# Interface heating in ultrasonic bonding: which amplitude?

**Question.** A gold bump is rubbed on a gold pad at 60 kHz. How far does the interface warm on average, and which displacement amplitude sets the heating?

## Model and conventions

- Bump and pad are two columns of equal cross-section, each of height $H=$ 1 mm. They are wide enough for uniform simple shear; edge effects are left out.
- Both are single crystals with cube axes along the interface normal and the sliding direction. The shear stiffness is then $C_{44}=$ 42 GPa (room temperature, compiled value, Blaschke).
- The tool grips the bump top and moves it as $u=A_T\cos 2\pi ft$, with $A_T=$ 2000 nm. The pad base is fixed. Amplitudes are zero-to-peak.
- Pressure $P=$ 50 MPa is uniform. The friction coefficient, static and kinetic alike, is assumed to be $\mu=$ 0.5.
- The columns deform elastically and their inertia is left out.
- All friction work becomes heat at the interface. Thermal contact is perfect, side walls are insulated, and properties are constant.
- Both columns have an assumed conductivity $k=$ 300 W/(m K) and an assumed volumetric heat capacity $C=$ 2.5 J/(cm³ K). Effusivity is $e=\sqrt{kC}$, diffusivity $\alpha=k/C$.
- The clock starts at a turning point of the periodic motion, with both columns at one temperature. It stops at $t=$ 0.5 ms, after 30 cycles.
- "Mean heating" $\Delta T$ is the interface rise produced by the cycle-averaged heat flux.

Temperatures below belong to this model, since they rest on assumed parameters.

## Wrong attempt (contains an error)

1. Friction stress during sliding: $\mu P$.
2. The transducer amplitude is the sliding amplitude: $A=A_T$.
3. A sinusoid of amplitude $A$ covers a path of four amplitudes per cycle, so the mean flux is $q=4\mu PfA_T$.
4. Two thick bodies share this flux:

$$\Delta T_{\text{wrong}}=\frac{8\mu PfA_T}{e_1+e_2}\sqrt{\frac{t}{\pi}}$$

Wrong answer: 5.53 K.

## Symptom

Turn the drive down to 1000 nm and start from an unstressed state.

- If the interface sticks, the two columns take up the whole motion in shear. The stress amplitude is $C_{44}A_T/(2H)=$ 21 MPa.
- Sliding needs $\mu P=$ 25 MPa. The stress stays below this, so the interface sticks and friction does no work.
- The wrong formula still gives a rise of 2.76 K.

Frictional heat without sliding contradicts the energy balance.

## Faulty line

Line 2. $A_T$ is the motion of the bump top relative to the pad base. Friction work needs the motion of one contact face relative to the other. The difference is elastic shear, which is stored and returned.

## Mended derivation

**Step 1: relative slip.** Let $s$ be the displacement of the bump's contact face relative to the pad's. Both columns carry the same shear stress $\tau$, so

$$u=s+\frac{2H}{C_{44}}\,\tau,\qquad |\tau|\le\mu P.$$

The elastic displacement at the sliding limit is

$$\delta=\frac{2H\mu P}{C_{44}}=\text{1190 nm}.$$

Follow half a cycle for $A_T>\delta$:

- At $u=A_T$ the interface has just slid forward: $\tau=+\mu P$ and $s=A_T-\delta$.
- On reversal it sticks while $\tau$ falls from $+\mu P$ to $-\mu P$. This takes a tool travel of $2\delta$.
- It then slides with $s=u+\delta$ until $u=-A_T$, where $s=-(A_T-\delta)$.

The return half is the mirror image. The relative slip amplitude is therefore

$$A=A_T-\delta=\text{810 nm}.$$

For $A_T\le\delta$ and an unstressed start, $A=0$.

**Step 2: mean flux.** The slip path per cycle is four times the amplitude $A$, and the stress during slip is $\mu P$. Hence

$$q=4\mu PfA.$$

Check from the tool side: during the stick travel $\tau$ runs linearly from $+\mu P$ to $-\mu P$, so its net work is zero. The remaining travel of each half cycle is $2A_T-2\delta$ against $\mu P$. The tool's work per area and cycle is $4\mu P(A_T-\delta)$, equal to the friction heat.

**Step 3: one thick body.** For a constant flux $q_1$ entering a half-space at $z=0$, the rise is

$$\theta(z,t)=\frac{2q_1}{k}\sqrt{\frac{\alpha t}{\pi}}\,e^{-z^2/4\alpha t}-\frac{q_1z}{k}\,\operatorname{erfc}\frac{z}{2\sqrt{\alpha t}}.$$

It satisfies $\partial_t\theta=\alpha\,\partial_z^2\theta$, starts from zero and has $-k\,\partial_z\theta=q_1$ at $z=0$. With $k/\sqrt{\alpha}=e_1$, the surface value is

$$\theta(0,t)=\frac{2q_1}{e_1}\sqrt{\frac{t}{\pi}}.$$

**Step 4: two bodies.** Equal interface temperatures require $q_1/e_1=q_2/e_2$, and $q_1+q_2=q$. So $q_1=qe_1/(e_1+e_2)$, and

$$\boxed{\Delta T=\frac{8\mu PfA}{e_1+e_2}\sqrt{\frac{t}{\pi}},\qquad A=\text{relative slip amplitude}}$$

**Are the columns thick?** At the final time, the half-space profile at $z=H$ is 0.0014 of its interface value. This is below one hundredth, and the half-space solution is used on that basis.

**Energy check.** Integrating $C\theta$ over both half-spaces gives $(e_1+e_2)\,\Delta T\sqrt{\pi t}/2$. Inserting the boxed result gives $4\mu PfAt$, the friction heat supplied.

## Size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| Amplitude inserted (nm) | 2000 | 810 |
| Mean flux (W/cm²) | 1200 | 486 |
| Mean heating (K) | 5.53 | 2.24 |

The overestimate is 3.29 K, a factor

$$\frac{\Delta T_{\text{wrong}}}{\Delta T}=\frac{A_T}{A_T-\delta}=\text{2.47}.$$

Effusivities, time and frequency cancel from this factor. It depends on $\delta/A_T$ alone, so the assumed thermal data do not affect it; the assumed $\mu$ does, through $\delta$.

**The trend with pressure also changes.** At fixed $A_T$, the wrong formula rises linearly with $P$. In the mended one, $\delta$ grows with $P$:

$$\Delta T\propto P\left(A_T-\frac{2H\mu P}{C_{44}}\right).$$

This peaks at $\delta=A_T/2$, that is, at

$$P^*=\frac{C_{44}A_T}{4\mu H}=\text{42 MPa}.$$

The working pressure of 50 MPa lies above $P^*$. Pressing harder here lowers the mean heating, while the wrong formula predicts a rise.

The mended heating climbs to a maximum at $P^*$ and falls back to zero at $2P^*$, while the wrong result keeps rising in a straight line. Both curves give $\Delta T$ against $P$ for $A_T=$ 2000 nm, $H=$ 1 mm, $f=$ 60 kHz and $t=$ 0.5 ms, with the assumed $\mu=$ 0.5 and the assumed thermal data held fixed.

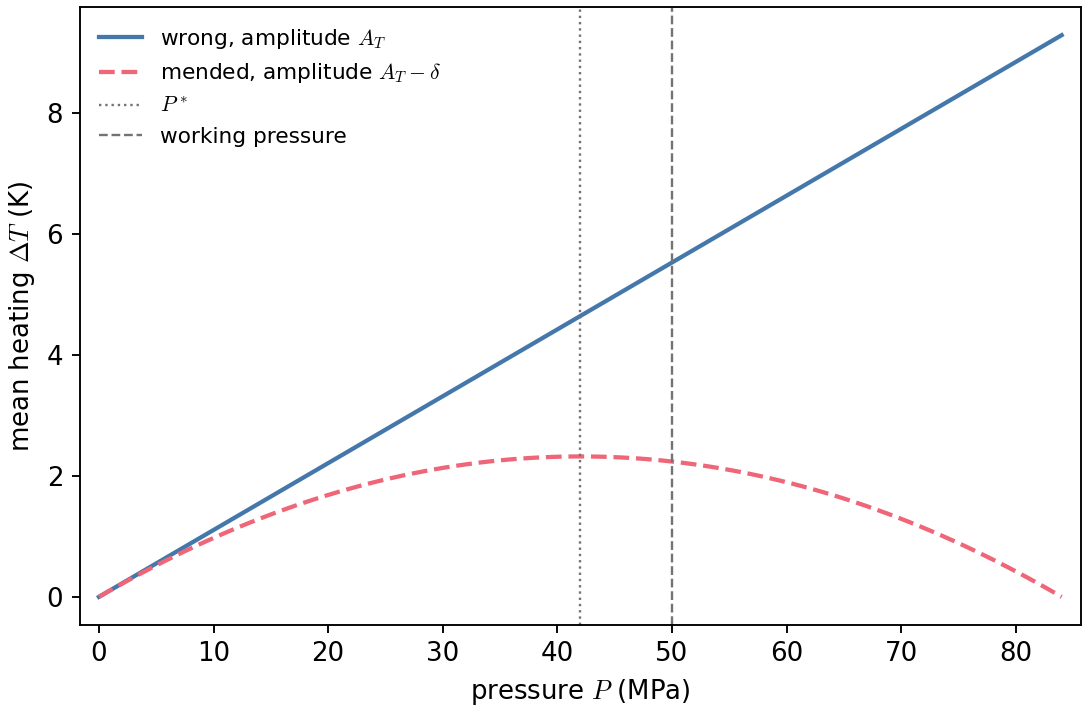

**Rule.** Subtract the elastic displacement from the transducer amplitude first; insert the remaining slip into the heating formula second.